## Limits and scaling of the curved Kissinger plot

**Premises.** The crystallised fraction $x$ obeys $dx/dt=K(T)(1-x)$ during heating at constant rate $q=dT/dt>0$. Here $K=K_0\exp[-B/(T-T_0)]$ for $T>T_0$ and $K=0$ below, with $K_0,B,T_0>0$. Heating starts below $T_0$ with $x=0$. $B$ is in kelvin and $k$ is Boltzmann's constant.

Above $T_0$,
$$\frac{d}{dT}\ln\frac{dx}{dt}=\frac{B}{(T-T_0)^2}-\frac{K}{q}.$$
The first term falls and the second grows in magnitude, so the single zero $T_p$ is the rate maximum:
$$q=\frac{K_0(T_p-T_0)^2}{B}\,e^{-B/(T_p-T_0)}.$$
The apparent energy $E=-k\,d\ln(q/T_p^2)/d(1/T_p)$ is therefore
$$E=k\left[\frac{BT_p^2}{(T_p-T_0)^2}+\frac{2T_0T_p}{T_p-T_0}\right].$$

### Dimensionless form

Define $Q=q/(K_0B)$, $\theta=T_0/B$ and $y=B/(T_p-T_0)$. Then
$$y+2\ln y=\ln\frac1Q,\qquad y=2W\!\left(\frac{1}{2\sqrt Q}\right),$$
$$\frac{E}{kB}=\theta^2y^2+2\theta(1+\theta)y+1+2\theta,$$
with $W$ the principal Lambert function. The rates $q$ and $K_0$ enter through their ratio. Differentiation gives
$$\frac{d(E/kB)}{d\ln Q}=-\frac{2\theta y(1+\theta+\theta y)}{y+2}<0,$$
so $E$ falls as $q$ and $T_p$ rise.

### Regimes

**Small $Q$ (small $q$ or large $K_0$).** With $L=\ln(1/Q)$, iteration gives $y=L-2\ln L+O(\ln L/L)$, hence
$$\frac{E}{kB}=\theta^2L^2-4\theta^2L\ln L+2\theta(1+\theta)L+O(\ln^2L).$$

**Large $Q$ (large $q$ or small $K_0$).** Since $W(z)=z-z^2+\dots$, $y=Q^{-1/2}+O(Q^{-1})$ and
$$\frac{E}{kB}=1+2\theta+2\theta(1+\theta)Q^{-1/2}+O(Q^{-1}).$$

The quadratic and linear terms in $y$ are equal at $y_1=2(1+\theta)/\theta$; the linear and constant terms at $y_2=(1+2\theta)/[2\theta(1+\theta)]$. As $y_1/y_2=4(1+\theta)^2/(1+2\theta)>4$, $y_2<y_1$, and the linear term is the largest of the three between them. The crossover rates are $q_i=K_0By_i^{-2}e^{-y_i}$.

**$T_0$ at fixed $Q$ and $B$.** Regrouping,
$$\frac{E}{kB}=1+2(1+y)\theta+y(y+2)\theta^2.$$
Small $T_0$ gives $kB$ with correction $2kT_0(1+y)$; large $T_0$ gives a quadratic law with the same linear correction. The crossovers are $\theta=1/[2(1+y)]$ and $\theta=2(1+y)/[y(y+2)]$.

**$B$ at fixed $q,K_0,T_0$.** For $B\to0$, expansion of $W$ to second order gives
$$\frac Ek=2T_0^2\sqrt{\frac{K_0}{qB}}+2T_0+O(B^{1/2}).$$
For $B\to\infty$, $E/k=B+2T_0(1+y)+O(y^2/B)$, with $y\sim\ln(K_0B/q)$. The small-$B$ expansion requires $y\ll1$; its edge $y=1$ is $B=e\,q/K_0$. The large-$B$ correction equals $B$ at $B=2T_0(1+y)$.

### Laser-pulse numbers

Take a model phase-change layer, standing for Ag-In-Sb-Te, with assumed $K_0=$ 10¹² s$^{-1}$, $B=$ 2000 K and $T_0=$ 350 K. Each pulse heats it linearly from 300 K by 400 K.

| Pulse (ns) | $q$ (K/s) | $T_p$ (K) | $E$ (eV) |
|---|---|---|---|
| 4 | 1.00 × 10¹¹ | 670 | 0.881 |
| 40 | 1.00 × 10¹⁰ | 599 | 1.14 |
| 400 | 1.00 × 10⁹ | 552 | 1.46 |

The crossover rates are $q_1=$ 1.63 × 10⁷ K/s and $q_2=$ 6.97 × 10¹² K/s. All three pulses lie between them, where the term linear in $y$ is the largest of the three. The large-$Q$ limit is $k(B+2T_0)=$ 0.233 eV.

The heating rate $q$ is varied in the plot of $E$ and its three terms in powers of $y$, with $K_0=$ 10¹² s$^{-1}$, $B=$ 2000 K and $T_0=$ 350 K held fixed. The quadratic term is the largest below $q_1$, the linear term between $q_1$ and $q_2$, and the constant term above $q_2$, while their sum $E$ falls smoothly through both crossovers.

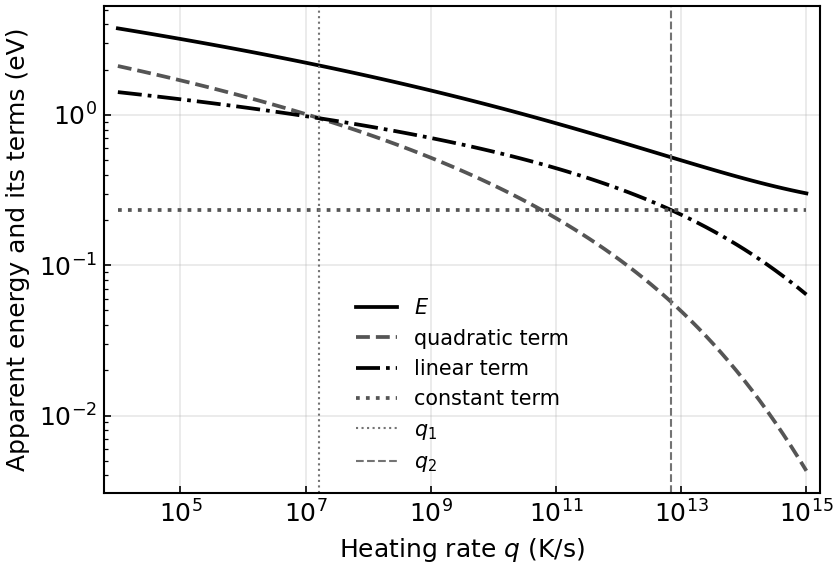

For the 40 ns pulse, the $T_0$ crossovers at fixed $Q$ and $B$ are 111 K and 448 K. At its heating rate, the $B$ crossovers are 0.0272 K and 7040 K.